# Why does a trial function of the right symmetry give an upper bound for an excited state?

## Question

The variational principle says that the energy of any trial function lies at or above the ground-state energy. To bound an excited level, I was taught to make the trial function orthogonal to all lower eigenfunctions, which I generally do not know. Yet for a particle in a box of length $L$, the function $x(L-x)(L-2x)$ gives $21\,\hbar^2/(mL^2)$, a little above the second level at 19.74 $\hbar^2/(mL^2)$, and no ground-state wave function went into it.

Is there a theorem behind this? I would like a proof that covers degenerate representations and Hamiltonians with a continuum. How would I use it to bound the $2p\sigma_u$ level of $\mathrm{H}_2^+$?

## Answer

There is a theorem. A trial function that belongs to an irreducible representation $\Gamma$ of the symmetry group is orthogonal to every eigenfunction of the other representations, whether you know those eigenfunctions or not. Its energy is therefore an average over energies of symmetry $\Gamma$, and it cannot fall below the lowest of them.

### 1. Premises

**The Hamiltonian.** $H$ is self-adjoint and bounded from below.

**The symmetry.** A finite or compact group $G$ acts on the Hilbert space through a continuous unitary representation $U(g)$. Each $U(g)$ maps the domain of $H$, including its boundary conditions, into itself, and

$$U(g)H=HU(g).\tag{1}$$

The symbol $\int dg$ denotes the normalized invariant average over the group, which for a finite group is $|G|^{-1}\sum_g$. An irreducible representation $\Gamma$, taken over the complex numbers, has dimension $d_\Gamma$, unitary matrices $D^\Gamma(g)$ and character $\chi_\Gamma(g)=\sum_c D^\Gamma_{cc}(g)$.

**The trial function.** $\psi$ is nonzero, normalizable and has a finite energy

$$W[\psi]=\frac{\langle\psi|H|\psi\rangle}{\langle\psi|\psi\rangle}.\tag{2}$$

For a particle of mass $m$ in a potential $V$, the numerator means $\int\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+V|\psi|^2\right]d\tau$. The function must have a square-integrable gradient and vanish at any hard wall.

### 2. What it means to belong to a representation

Orthonormal functions $u_1,\dots,u_{d_\Lambda}$ form a *multiplet* of the irreducible representation $\Lambda$ if

$$U(g)u_b=\sum_a u_a\,D^\Lambda_{ab}(g).$$

By complete reducibility, which holds for unitary representations of finite and compact groups, the Hilbert space is an orthogonal sum of such multiplets. Call the closed span of all multiplets of type $\Gamma$ the *sector* $\mathcal H_\Gamma$. A function belongs to $\Gamma$ if it lies in this sector.

Define the operator

$$P_\Gamma=d_\Gamma\int dg\;\chi_\Gamma(g)^*\,U(g).\tag{3}$$

To find its action we use Schur's orthogonality relations,

$$\int dg\;D^\Gamma_{ce}(g)^*D^\Lambda_{ab}(g)=\frac{\delta_{\Gamma\Lambda}\,\delta_{ca}\,\delta_{eb}}{d_\Gamma}.$$

For a member of a multiplet of $\Lambda$ they give

$$P_\Gamma u_b=d_\Gamma\sum_{a,c}u_a\int dg\;D^\Gamma_{cc}(g)^*D^\Lambda_{ab}(g)=\delta_{\Gamma\Lambda}\,u_b.$$

So $P_\Gamma$ leaves the multiplets of $\Gamma$ unchanged and annihilates the others. It is the orthogonal projector onto $\mathcal H_\Gamma$:

$$P_\Gamma^\dagger=P_\Gamma,\qquad P_\Gamma P_\Lambda=\delta_{\Gamma\Lambda}P_\Gamma.\tag{4}$$

The condition on the trial function is thus $P_\Gamma\psi=\psi$. For a one-dimensional representation it reads $U(g)\psi=\chi_\Gamma(g)\psi$ for every $g$. For a degenerate representation, any single member of a multiplet satisfies it, as does any linear combination of members of multiplets of $\Gamma$.

### 3. The Hamiltonian does not connect different sectors

The projector (3) is a linear combination of the $U(g)$, each of which commutes with $H$ by (1). Hence $P_\Gamma H=HP_\Gamma$. If $\psi$ belongs to $\Gamma$ and $\psi'$ to a different representation $\Lambda$, then (4) gives

$$\langle\psi'|H|\psi\rangle=\langle\psi'|P_\Lambda HP_\Gamma|\psi\rangle=\langle\psi'|HP_\Lambda P_\Gamma|\psi\rangle=0.\tag{5}$$

The same argument with $H$ replaced by the identity gives $\langle\psi'|\psi\rangle=0$.

The Hamiltonian therefore splits into self-adjoint blocks $H_\Gamma$, one in each sector. Define $E_\Gamma$ as the bottom of the spectrum of $H_\Gamma$. It is finite, because that spectrum is part of the spectrum of $H$, which is bounded from below.

### 4. The bound

**Discrete spectrum.** Suppose first that $H$ has a complete orthonormal set of eigenfunctions $u_n$ with energies $E_n$. Diagonalizing each block separately, we can choose every $u_n$ to lie in one sector. Expand a trial function of symmetry $\Gamma$ as $\psi=\sum_n c_nu_n$. Its coefficients are

$$c_n=\langle u_n|\psi\rangle=\langle u_n|P_\Gamma\psi\rangle=\langle P_\Gamma u_n|\psi\rangle,$$

and these vanish for every $u_n$ outside $\mathcal H_\Gamma$. This is the orthogonality you were taught to impose, obtained without knowing the form of any $u_n$.

Inserting the expansion in (2) and subtracting $E_\Gamma$ gives

$$W[\psi]-E_\Gamma=\frac{\sum_{n\in\Gamma}|c_n|^2\,(E_n-E_\Gamma)}{\sum_{n\in\Gamma}|c_n|^2}.\tag{6}$$

Every term in the numerator is non-negative by the definition of $E_\Gamma$. Therefore

$$\boxed{\,P_\Gamma\psi=\psi\quad\Longrightarrow\quad W[\psi]\ge E_\Gamma\,}\tag{7}$$

Equality requires $c_n=0$ whenever $E_n>E_\Gamma$, which makes $\psi$ an eigenfunction with energy $E_\Gamma$.

**With a continuum.** Apply the spectral theorem to $H_\Gamma$. It assigns to the normalized $\psi$ a probability measure $\mu$ on the spectrum of $H_\Gamma$, and (6) becomes

$$W[\psi]-E_\Gamma=\int_{E_\Gamma}^{\infty}(E-E_\Gamma)\,d\mu(E)\ge0.$$

So (7) still holds. Suppose further that the spectrum of $H$ below a threshold $E_c$ consists of isolated eigenvalues. If a trial function gives $W[\psi]<E_c$, then $E_\Gamma<E_c$. In that case $E_\Gamma$ is an isolated point of the spectrum of $H_\Gamma$, hence an eigenvalue, and the trial function has proved that a bound state of symmetry $\Gamma$ exists.

**The symmetry condition cannot be dropped.** Let $u_\Gamma$ be a normalized eigenfunction at $E_\Gamma$, and let $u_0$ be a normalized ground state of another symmetry with $E_0<E_\Gamma$. For $0<w\le1$, equation (5) gives

$$W\!\left[\sqrt{1-w}\;u_\Gamma+\sqrt w\;u_0\right]=E_\Gamma-w\,(E_\Gamma-E_0)<E_\Gamma.$$

An arbitrarily small admixture of the wrong symmetry can thus break the inequality.

### 5. Linear variation within a sector

Take finitely many linearly independent trial functions $f_i$, all belonging to $\Gamma$. Every combination $\psi=\sum_i c_if_i$ belongs to $\Gamma$ as well, and

$$W=\frac{\mathbf c^\dagger\mathbf H\mathbf c}{\mathbf c^\dagger\mathbf S\mathbf c},\qquad H_{ik}=\langle f_i|H|f_k\rangle,\qquad S_{ik}=\langle f_i|f_k\rangle.$$

Linear independence makes $\mathbf S$ positive definite, so $W$ attains a minimum on the compact set $\mathbf c^\dagger\mathbf S\mathbf c=1$. Setting the derivatives with respect to the $c_i^*$ to zero gives

$$(\mathbf H-W\mathbf S)\,\mathbf c=0,\qquad\det(\mathbf H-W\mathbf S)=0.\tag{8}$$

Multiplying the first equation by $\mathbf c^\dagger$ shows that each root is the energy of its own combination. The lowest root is therefore the minimum, and by (7) it lies at or above $E_\Gamma$. Adding functions of symmetry $\Gamma$ cannot raise this root, since the earlier combinations remain available.

### 6. Your box

For walls at $x=0$ and $x=L$, take the group consisting of the identity and the reflection $x\to L-x$. Its two sectors contain the even and the odd functions. With $s=x/L$, the eigenfunctions are proportional to $\sin n\pi s$, with energies $n^2\pi^2\hbar^2/(2mL^2)$ and parity $(-1)^{n+1}$. The lowest odd level is $n=2$, at $2\pi^2\hbar^2/(mL^2)$.

Your function is proportional to $f(s)=s(1-s)(1-2s)$. It vanishes at both walls and obeys $f(1-s)=-f(s)$, so (7) applies in the odd sector. With $f'=1-6s+6s^2$,

$$\int_0^1f'^2\,ds=\frac15,\qquad\int_0^1f^2\,ds=\frac1{210},$$

$$W=\frac{\hbar^2}{2mL^2}\cdot\frac{210}{5}=21\,\frac{\hbar^2}{mL^2}\;\ge\;2\pi^2\frac{\hbar^2}{mL^2}.$$

Here the mechanism of (6) can be seen term by term. Integrating by parts, with $f''(0)=-6$ and $f''(1)=6$, gives

$$\int_0^1f(s)\sin n\pi s\,ds=\frac{6\,[1+(-1)^n]}{(n\pi)^3}.$$

The coefficient of the ground state vanishes, as do those of all other even-parity states. The level $n=2k$ has the normalized weight $1/[\zeta(6)\,k^6]$, where $\zeta$ is the Riemann zeta function. In units of $\hbar^2/(mL^2)$ the average energy is

$$\sum_{k=1}^\infty\frac{2\pi^2k^2}{\zeta(6)\,k^6}=2\pi^2\,\frac{\zeta(4)}{\zeta(6)}=21.$$

The level $n=2$ carries a weight of 0.983. The higher odd-parity levels carry the rest and put the bound 6.4 percent above that level.

### 7. The $2p\sigma_u$ level of $\mathrm{H}_2^+$

**Hamiltonian and symmetry.** Fix the protons $a$ and $b$ at $z=-R/2$ and $z=+R/2$, and treat the electron nonrelativistically, without spin. With lengths in bohr ($a_0$) and energies in hartree ($E_h$),

$$H=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b}.$$

The proton repulsion $1/R$ is a constant to be added afterwards. By Kato's theorem for Coulomb potentials, $H$ is self-adjoint and bounded from below. Since the potential also vanishes at infinity, Weyl's theorem gives the threshold $E_c=0$.

The symmetry group is the compact group $D_{\infty h}$. Its one-dimensional representation $\Sigma_u^+$ contains the functions that are unchanged by rotations about the axis and by reflections in planes containing the axis, and that change sign under inversion. The name $2p\sigma_u$ denotes the lowest level of this representation. The ground state of such a one-electron Hamiltonian is nondegenerate and positive, so it belongs to the totally symmetric representation $\Sigma_g^+$. Thus $2p\sigma_u$ is an excited state.

**The energy functional.** Use the prolate spheroidal coordinates

$$\xi=\frac{r_a+r_b}{R}\ge1,\qquad\eta=\frac{r_a-r_b}{R}\in[-1,1],$$

and the azimuth $\varphi$. Inversion sends $(\xi,\eta,\varphi)$ to $(\xi,-\eta,\varphi+\pi)$. A function that is independent of $\varphi$ and odd in $\eta$ therefore belongs to $\Sigma_u^+$. For real $\psi(\xi,\eta)$, with subscripts denoting derivatives,

$$d\tau=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad\frac1{r_a}+\frac1{r_b}=\frac4R\,\frac{\xi}{\xi^2-\eta^2},$$

$$|\nabla\psi|^2=\frac4{R^2}\,\frac{(\xi^2-1)\psi_\xi^2+(1-\eta^2)\psi_\eta^2}{\xi^2-\eta^2}.$$

Insert these in (2) and cancel the common factor $2\pi R^3/8$:

$$W=\frac{\displaystyle\iint\left\{\frac2{R^2}\left[(\xi^2-1)\psi_\xi^2+(1-\eta^2)\psi_\eta^2\right]-\frac4R\,\xi\psi^2\right\}d\xi\,d\eta}{\displaystyle\iint(\xi^2-\eta^2)\,\psi^2\,d\xi\,d\eta}.\tag{9}$$

**The basis.** For $p>0$ choose the $N^2$ functions

$$f_{jl}=\xi^j\eta^l e^{-p\xi},\qquad j=0,\dots,N-1,\qquad l=1,3,\dots,2N-1.$$

They decay exponentially, have square-integrable gradients and belong to $\Sigma_u^+$. All the integrals in (9) reduce to

$$A_n=\int_1^\infty\xi^ne^{-2p\xi}d\xi,\qquad B_n=\int_{-1}^1\eta^n\,d\eta=\frac{1+(-1)^n}{n+1}.$$

Here $A_0=e^{-2p}/(2p)$, and integration by parts gives $A_n=(e^{-2p}+nA_{n-1})/(2p)$.

Write $J=j+j'$, $\lambda=l+l'$ and $C_n=A_{n+2}-A_n$. The derivative of $\xi^je^{-p\xi}$ is $(j\xi^{j-1}-p\xi^j)e^{-p\xi}$, so the two gradient terms of (9) produce the integrals

$$K_{jj'}=jj'\,C_{J-2}-pJ\,C_{J-1}+p^2C_J,\qquad Q_{ll'}=ll'\,(B_{\lambda-2}-B_\lambda),$$

where terms with a zero prefactor are omitted. Apart from the cancelled factor, the matrices in (8) are

$$H_{jl,j'l'}=\frac2{R^2}\left(K_{jj'}B_\lambda+A_JQ_{ll'}\right)-\frac4R\,A_{J+1}B_\lambda,$$

$$S_{jl,j'l'}=A_{J+2}B_\lambda-A_JB_{\lambda+2}.\tag{10}$$

Call the lowest root $W_N$. For $N=1$ the trial function is $\eta e^{-p\xi}$, and the ratio of the two matrix elements is

$$W_1=\frac{10p^2(2p+5)/R^2-20p(2p+1)/R}{4p^2+10p+5}.\tag{11}$$

**Numbers.** Take a separation of 2 bohr and the assumed trial exponent $p$ = 1, which equals $R/2$. With this choice $f_{11}$ is proportional to $z\,e^{-(r_a+r_b)/2}$. As $R\to0$ that expression becomes $z\,e^{-r}$, the $2p$ function of a one-electron ion of nuclear charge 2, in keeping with the name of the level.

Equation (11) gives $W_1=-25/38$. This is below the threshold $E_c=0$, so a bound electronic state of symmetry $\Sigma_u^+$ exists at this separation. Solving (8) with the matrices (10) lowers the bound step by step:

| $N$ | Basis functions | $W_N$ in $E_h$ | $W_N+1/R$ in $E_h$ |
|---|---|---|---|
| 1 | 1 | -0.65789 | -0.15789 |
| 2 | 4 | -0.66625 | -0.16625 |
| 3 | 9 | -0.66746 | -0.16746 |

Suppose we add the even function $e^{-p\xi}$ to any of these bases. It does not couple to the others, because $B_n=0$ for odd $n$, as (5) requires. It contributes a separate root at -1.03846 $E_h$, which lies below all three $W_N$ and bounds the $\Sigma_g^+$ ground level. The $\Sigma_u^+$ roots are unchanged, and each $W_N$ remains an upper bound for the excited level.

The bound (7) holds in each sector for any trial exponent, so the roots of (8) can be plotted against $p$, here at $R$ = 2 bohr with the value used in the table marked. As the basis grows, the $\Sigma_u^+$ roots $W_1$, $W_2$ and $W_3$ fall and flatten out, since no choice of $p$ can take them below the $2p\sigma_u$ level. The root of the even function $e^{-p\xi}$ is limited only by the $\Sigma_g^+$ ground level and lies below all three over the range shown.

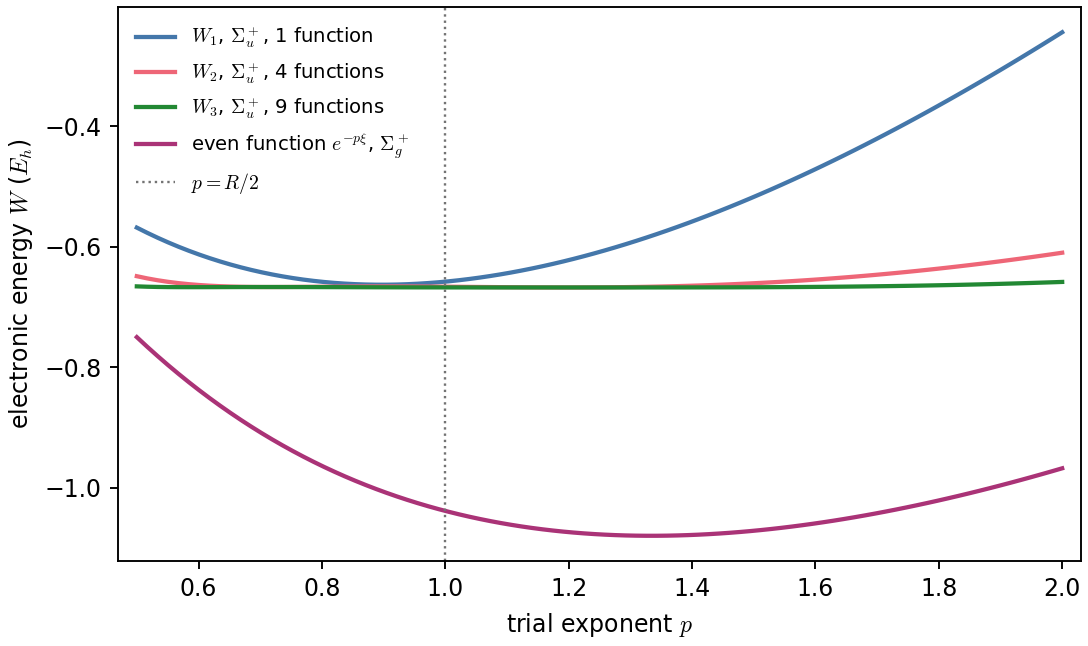

With nine functions, the result at $R$ = 2 bohr is that the electronic energy of the $2p\sigma_u$ level is **at most -0.66746 $E_h$**, or at most -0.16746 $E_h$ with the proton repulsion included.